\section*{Joule-heating runaway current of a solder joint}

A current heats a solder joint, the heat raises the resistance of the joint, and at fixed current the higher resistance produces more heat. This page derives the temperature rise that results from this feedback, the runaway current $I_c$ at and above which no steady temperature exists, and the lower current $I_m$ above which the joint starts to melt. It then lets the temperature vary along the bump, which shows when a single temperature describes the joint, and evaluates the results for a model high-Pb bump on a ceramic substrate.

\subsection*{Premises and conventions}

The surroundings of the joint are held at a fixed temperature $T_0$. We write $\theta = T - T_0$ for the temperature rise of the heated path, and $I$ for the magnitude of the current through it.

\begin{enumerate}
\item[P1.] The heated path has a single temperature $T(t)$ and a constant heat capacity $C>0$. Its shape and composition do not change with time.
\item[P2.] Its electrical resistance is linear in temperature,
\begin{equation}
R(\theta) = R_0\,(1+\alpha\theta), \qquad R_0>0, \quad \alpha>0 .
\label{eq:R}
\end{equation}
Both $R_0$ and the temperature coefficient $\alpha$ refer to $T_0$. A state is called admissible if its resistance is positive.
\item[P3.] Heat leaves through two links, one on the die side and one on the substrate side. They store no heat, have constant thermal resistances $R_{\mathrm{die}}$ and $R_{\mathrm{sub}}$ (in K/W), and both end at $T_0$.
\item[P4.] A current source imposes a constant direct current $I$ from time $t=0$, when $\theta=0$. The Joule heat of the path is the sole heat source.
\item[P5.] The solder begins to melt at a temperature $T_m>T_0$, that is, at the rise $\theta_m = T_m - T_0$. Premises P1 to P4 describe the joint up to this temperature.
\end{enumerate}

We first solve the model of P1 to P4 for all $\theta$, which defines the runaway current. Afterwards P5 selects the part of the solution that describes a solid joint.

\subsection*{The heat balance}

By P3 both links carry the same temperature difference $\theta$, so their heat flows add. The total flow out of the path is $\theta/R_{\mathrm{th}}$, with
\begin{equation}
\frac{1}{R_{\mathrm{th}}} = \frac{1}{R_{\mathrm{die}}} + \frac{1}{R_{\mathrm{sub}}} .
\label{eq:Rth}
\end{equation}
By P2 and P4 the heat generated per unit time is $I^2R(\theta)$. Conservation of energy says that the stored heat grows at the rate of generation minus the rate of loss:
\begin{equation}
C\,\frac{d\theta}{dt} = I^2R_0\,(1+\alpha\theta) - \frac{\theta}{R_{\mathrm{th}}} .
\label{eq:balance}
\end{equation}
Define a dimensionless gain $g$ and a thermal time constant $\tau$ by
\begin{equation}
g = \alpha I^2 R_0 R_{\mathrm{th}}, \qquad \tau = C R_{\mathrm{th}} .
\label{eq:g}
\end{equation}
Multiplying \eqref{eq:balance} by $R_{\mathrm{th}}$ and collecting the terms in $\theta$ gives
\begin{equation}
\tau\,\frac{d\theta}{dt} = \frac{g}{\alpha} - (1-g)\,\theta .
\label{eq:ode}
\end{equation}
The gain is the ratio of two slopes. One more kelvin raises the generated power by $\alpha I^2R_0$ and the power removed by $1/R_{\mathrm{th}}$, and $g$ is the first divided by the second.

\subsection*{Steady state and runaway current}

In a steady state the left side of \eqref{eq:ode} vanishes, so $(1-g)\,\theta = g/\alpha$. For $g\neq1$ the single root is
\begin{equation}
\theta_s = \frac{g}{\alpha\,(1-g)} = \frac{I^2R_0R_{\mathrm{th}}}{1-\alpha I^2R_0R_{\mathrm{th}}} .
\label{eq:steady}
\end{equation}
Inserting it in \eqref{eq:R} and using $1+g/(1-g) = 1/(1-g)$ gives the resistance in that state,
\begin{equation}
R(\theta_s) = \frac{R_0}{1-g} .
\label{eq:Rs}
\end{equation}
There are three cases.
\begin{itemize}
\item For $g<1$ the resistance \eqref{eq:Rs} is positive, so the steady state is admissible. Its temperature rise grows without bound as $g$ approaches 1.
\item For $g=1$ the steady-state condition reads $0=1/\alpha$ and has no solution.
\item For $g>1$ the root gives a negative resistance and is not admissible.
\end{itemize}
An admissible steady state therefore exists if and only if $g<1$. Setting $g=1$ in \eqref{eq:g} gives the runaway current,
\begin{equation}
\boxed{\,I_c = \frac{1}{\sqrt{\alpha R_0 R_{\mathrm{th}}}}\,}
\label{eq:Ic}
\end{equation}
in terms of which $g = I^2/I_c^2$.

The denominator of \eqref{eq:steady} is the sum of the feedback. With the resistance frozen at $R_0$ the rise would be $\theta_0 = I^2R_0R_{\mathrm{th}}$. This rise adds the resistance $\alpha R_0\theta_0$, whose Joule heat adds the rise $g\theta_0$, which in turn adds $g^2\theta_0$, and so on. The total is the geometric series
\begin{equation}
\theta_0\,(1+g+g^2+\dots) = \frac{\theta_0}{1-g}, \qquad g<1 ,
\label{eq:series}
\end{equation}
which reproduces \eqref{eq:steady} and diverges for $g\geq1$.

Two consequences follow. First, $\alpha R_0$ is the slope $dR/dT$ of the line \eqref{eq:R}. A change of $T_0$ moves the reference point along this line and changes $R_0$ and $\alpha$ separately, but leaves their product fixed. At fixed $R_{\mathrm{th}}$ the runaway current is thus independent of the temperature of the surroundings. Second, the reciprocal of \eqref{eq:Rs} is
\begin{equation}
\frac{1}{R(\theta_s)} = \frac{1}{R_0}\left(1-\frac{I^2}{I_c^2}\right) .
\label{eq:line}
\end{equation}
The steady conductance is a straight line in $I^2$ that extrapolates to zero at $I_c^2$. Steady resistances at two different small currents therefore fix both $R_0$ and $I_c$.

\subsection*{Approach to the steady state, and runaway in time}

For $g\neq1$ subtract the root \eqref{eq:steady} from $\theta$. The difference $\delta = \theta-\theta_s$ obeys, by \eqref{eq:ode},
\begin{equation}
\tau\,\frac{d\delta}{dt} = -(1-g)\,\delta ,
\label{eq:delta}
\end{equation}
so it is proportional to $e^{-(1-g)t/\tau}$. The initial condition of P4 sets $\delta(0)=-\theta_s$, and hence
\begin{equation}
\theta(t) = \frac{g}{\alpha\,(1-g)}\left[1-e^{-(1-g)\,t/\tau}\right] .
\label{eq:transient}
\end{equation}
For $g=1$ the right side of \eqref{eq:ode} is the constant $1/\alpha$, and direct integration gives
\begin{equation}
\theta(t) = \frac{t}{\alpha\tau} ,
\label{eq:linear}
\end{equation}
which is also the limit of \eqref{eq:transient} as $g\to1$.

Below $I_c$ every deviation $\delta$ decays, so the steady state is stable. Its relaxation time is $\tau/(1-g)$, which lengthens without bound as the current approaches $I_c$. At $I_c$ the temperature rises linearly in time. Above $I_c$ both the prefactor and the bracket in \eqref{eq:transient} are negative for $t>0$, and the temperature grows exponentially at the rate $(g-1)/\tau$. In all three cases $d\theta/dt = (g/\alpha\tau)\,e^{-(1-g)t/\tau}$ is positive for a nonzero current, so the joint warms monotonically and does not overshoot a steady value.

\subsection*{Melting comes before runaway}

We now apply P5, with the abbreviation $a=\alpha\theta_m>0$. The steady rise \eqref{eq:steady} increases monotonically with $g$ and equals $\theta_m$ when $g/(1-g)=a$, that is, at $g_m = a/(1+a)$. Since $g=I^2/I_c^2$, the corresponding current is
\begin{equation}
I_m = I_c\,\sqrt{\frac{a}{1+a}} = \sqrt{\frac{\theta_m}{R_0\,(1+\alpha\theta_m)\,R_{\mathrm{th}}}} .
\label{eq:Im}
\end{equation}
The factor multiplying $I_c$ is less than 1 for every finite $\theta_m$. Under these premises a slowly raised current therefore brings the joint to its melting temperature before it reaches $I_c$. The second form of \eqref{eq:Im} contains $R_0(1+\alpha\theta_m)$, the resistance at $T_m$, which does not depend on $T_0$. Thus $I_m^2$ is proportional to $T_m-T_0$: warmer surroundings lower the melting current although they leave $I_c$ unchanged. Freezing the resistance at $R_0$ would give a melting current too large by the factor $\sqrt{1+a}$.

For $I>I_m$ the joint reaches $T_m$ at a finite time $t_m$. Setting $\theta=\theta_m$ in \eqref{eq:transient} gives $e^{(g-1)t_m/\tau} = 1+a(g-1)/g$, and taking the logarithm gives
\begin{equation}
t_m = \frac{\tau}{g-1}\,\ln\!\left[1+\frac{a\,(g-1)}{g}\right] .
\label{eq:tm}
\end{equation}
The argument of the logarithm is positive when $g>a(1-g)$, which is the condition $g>g_m$, and $t_m$ diverges as $g$ falls to $g_m$. At $g=1$, equation \eqref{eq:linear} gives $t_m=a\tau$, which is also the limit of \eqref{eq:tm}. The time to the onset of melting therefore passes continuously through $I_c$.

The current axis has three ranges. For $I<I_m$ the joint settles in the solid state at $\theta_s$. For $I_m<I<I_c$ it heads for a steady value above $\theta_m$ and starts to melt on the way. For $I\geq I_c$ there is no admissible steady value, and it starts to melt within the time $a\tau$, because the heating rate in \eqref{eq:ode} at each $\theta\geq0$ increases with $g$.

\subsection*{When one temperature describes the bump}

To test P1, let the heated path be a cylinder of height $L$, cross-section $A$ and constant thermal conductivity $\kappa$, occupying $-L/2\leq x\leq L/2$. Its side is insulated, the current is uniform over the cross-section, and $\theta$ depends on $x$. The linear law \eqref{eq:R} holds for each slice, and admissibility requires $1+\alpha\theta>0$ at every point. We take equal links, $R_{\mathrm{die}}=R_{\mathrm{sub}}=2R_{\mathrm{th}}$, one at each end face.

A slice of thickness $dx$ generates the power $I^2R_0(1+\alpha\theta)\,dx/L$. By Fourier's law the heat flow along the axis is $-\kappa A\theta'$, where a prime means $d/dx$. In a steady state the heat generated in each slice is conducted away, and the flow arriving at each face passes into its link:
\begin{equation}
\kappa A\,\theta'' + \frac{I^2R_0}{L}\,(1+\alpha\theta) = 0, \qquad
\mp\kappa A\,\theta' = \frac{\theta}{2R_{\mathrm{th}}} \quad\text{at } x=\pm\frac{L}{2} .
\label{eq:rod}
\end{equation}
Introduce
\begin{equation}
w = 1+\alpha\theta, \qquad B = \frac{L}{4\kappa A R_{\mathrm{th}}}, \qquad u = \sqrt{gB} .
\label{eq:B}
\end{equation}
The Biot number $B$ is the thermal resistance of half the bump, $L/(2\kappa A)$, divided by that of one link. Because $\alpha I^2R_0/(\kappa AL) = 4gB/L^2$ and $2R_{\mathrm{th}}\kappa A = L/(2B)$, the problem becomes
\begin{equation}
w'' + \frac{4u^2}{L^2}\,w = 0, \qquad
\mp\frac{L}{2B}\,w' = w-1 \quad\text{at } x=\pm\frac{L}{2} .
\label{eq:w}
\end{equation}
For a nonzero current the general solution is $w = w_0\cos(2ux/L)+w_1\sin(2ux/L)$. Its zeros lie $\pi L/(2u)$ apart, so a solution that is positive over the whole height needs $u<\pi/2$. The difference of the two boundary conditions gives $w_1[\sin u+(u/B)\cos u]=0$. The bracket is positive for $0<u<\pi/2$, so $w_1=0$. Their sum gives $w_0[\cos u-(u/B)\sin u]=1$, and therefore
\begin{equation}
1+\alpha\theta(x) = \frac{\cos(2ux/L)}{\cos u-(u/B)\sin u} .
\label{eq:profile}
\end{equation}
This is positive as long as $u\tan u<B$. The function $u\tan u$ rises monotonically from zero to infinity on $0<u<\pi/2$, so one value $u_c$ marks the end of the admissible solutions. With $g=u^2/B$, the runaway current of the cylinder is
\begin{equation}
I_c^{*} = I_c\,\frac{u_c}{\sqrt{B}}, \qquad u_c\tan u_c = B .
\label{eq:Icstar}
\end{equation}
Since $u_c^2/B = u_c/\tan u_c<1$, this current is lower than $I_c$. Inverting the expansion $u\tan u = u^2+u^4/3+\dots$ gives $u_c^2 = B-B^2/3+O(B^3)$, so
\begin{equation}
I_c^{*} = I_c\left[1-\frac{B}{6}+O(B^2)\right] .
\label{eq:smallB}
\end{equation}
As $B\to0$ at fixed $g<1$, the numerator of \eqref{eq:profile} tends to 1 and its denominator to $1-g$, which is the uniform result \eqref{eq:Rs}. The steady state obtained from P1 is thus the limit of small $B$.

The profile \eqref{eq:profile} is hottest at $x=0$, so melting starts at mid-height, when the value there reaches $1+a$. The denominator falls monotonically from 1 to 0 between $u=0$ and $u=u_c$, so this happens at a single value $u_m<u_c$:
\begin{equation}
I_m^{*} = I_c\,\frac{u_m}{\sqrt{B}}, \qquad \cos u_m-\frac{u_m}{B}\sin u_m = \frac{1}{1+a} .
\label{eq:Imstar}
\end{equation}
Melting precedes runaway in the cylinder as well.

\subsection*{Numerical illustration: a high-Pb bump on a ceramic substrate}

Consider a model bump with surroundings at $T_0=350$~K. The heated path is the bump itself, a cylinder of diameter $100~\mu\mathrm{m}$ and height $L=80~\mu\mathrm{m}$. The following are assumed parameters: a resistivity $\rho_0=25~\mu\Omega\,\mathrm{cm}$ at $T_0$, a thermal conductivity $\kappa=35$~W/(m\,K), a heat capacity per volume $c_v=1.5~\mathrm{J/(cm^3\,K)}$, an onset of melting at $T_m=580$~K, and a thermal resistance of $2000$~K/W for each link, one through the die and one through the ceramic. All results below belong to this model.

To fix $\alpha$ we assume that the resistivity follows the Bloch--Gr\"uneisen law without a residual term, with the Debye temperature of Pb, $\Theta_D=105$~K (compiled value, listed by Wikipedia):
\begin{equation}
\rho(T)\propto T^5 J\!\left(\frac{\Theta_D}{T}\right), \qquad
J(z)=\int_0^z\frac{y^5\,dy}{4\sinh^2(y/2)} .
\label{eq:BG}
\end{equation}
The line of P2 is taken as the tangent at $T_0$, so $\alpha$ is the logarithmic derivative of \eqref{eq:BG} there. With $z_0=\Theta_D/T_0$,
\begin{equation}
\alpha = \frac{1}{T_0}\left[5-\frac{z_0^6}{4\sinh^2(z_0/2)\,J(z_0)}\right] ,
\label{eq:alpha}
\end{equation}
which is $0.289$\,\% per kelvin. At $T_m$ the tangent differs from \eqref{eq:BG} by $0.078$\,\%.

The geometry gives $R_0=\rho_0L/A=2.55~\mathrm{m}\Omega$ and $C=c_vAL=0.942~\mu\mathrm{J/K}$. Equation \eqref{eq:Rth} gives $R_{\mathrm{th}}=1000$~K/W, so $\tau=0.942$~ms. The margin to melting is $\theta_m=230$~K, so $a=0.664$. Equations \eqref{eq:Ic} and \eqref{eq:Im} then give
\begin{equation}
I_c=11.7~\mathrm{A}, \qquad I_m=7.37~\mathrm{A} .
\end{equation}
The corresponding current densities are $149$ and $93.8~\mathrm{kA/cm^2}$. For three currents below $I_m$, the table compares the rise $\theta_0$ at frozen resistance with the steady rise \eqref{eq:steady}.

\begin{center}
\begin{tabular}{cccc}
\hline
$I$ (A) & $g$ & $\theta_0$ (K) & $\theta_s$ (K) \\
\hline
$3$ & $0.0661$ & $22.9$ & $24.5$ \\
$5$ & $0.184$ & $63.7$ & $78.0$ \\
$7$ & $0.360$ & $125$ & $195$ \\
\hline
\end{tabular}
\end{center}

At $9$~A, between $I_m$ and $I_c$, equation \eqref{eq:tm} puts the onset of melting at $1.40$~ms. At $I_c$ it comes after $0.626$~ms, and at $15$~A, in the runaway range, after $0.336$~ms.

The Biot number of this bump is $B=0.0728$. Equations \eqref{eq:Icstar} and \eqref{eq:Imstar} give $I_c^{*}=11.5$~A and $I_m^{*}=7.25$~A, lower than the single-temperature values by $1.2$\,\% and $1.5$\,\%. In the single-temperature description the steady current of the solid bump is limited by melting, at $63$\,\% of the runaway current.

The current that sustains a steady rise $\theta_s$ bends over toward $I_c$ and never reaches it, whereas with the resistance frozen at $R_0$ it would grow without bound. The figure shows both curves for the single-temperature bump with $T_0=350$~K and $R_{\mathrm{th}}=1000$~K/W. The curve with feedback reaches $\theta_m=230$~K already at $I_m=7.37$~A; beyond that point it continues the model of P1 to P4 and no longer describes a solid joint.

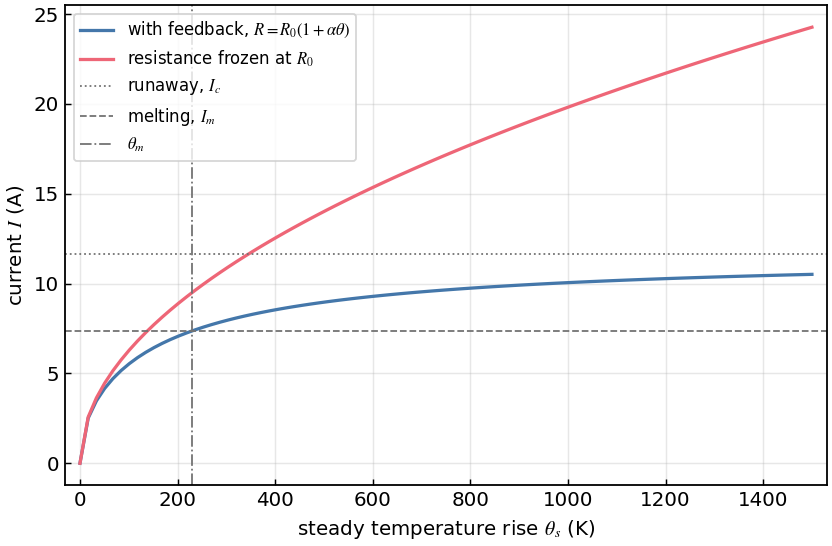

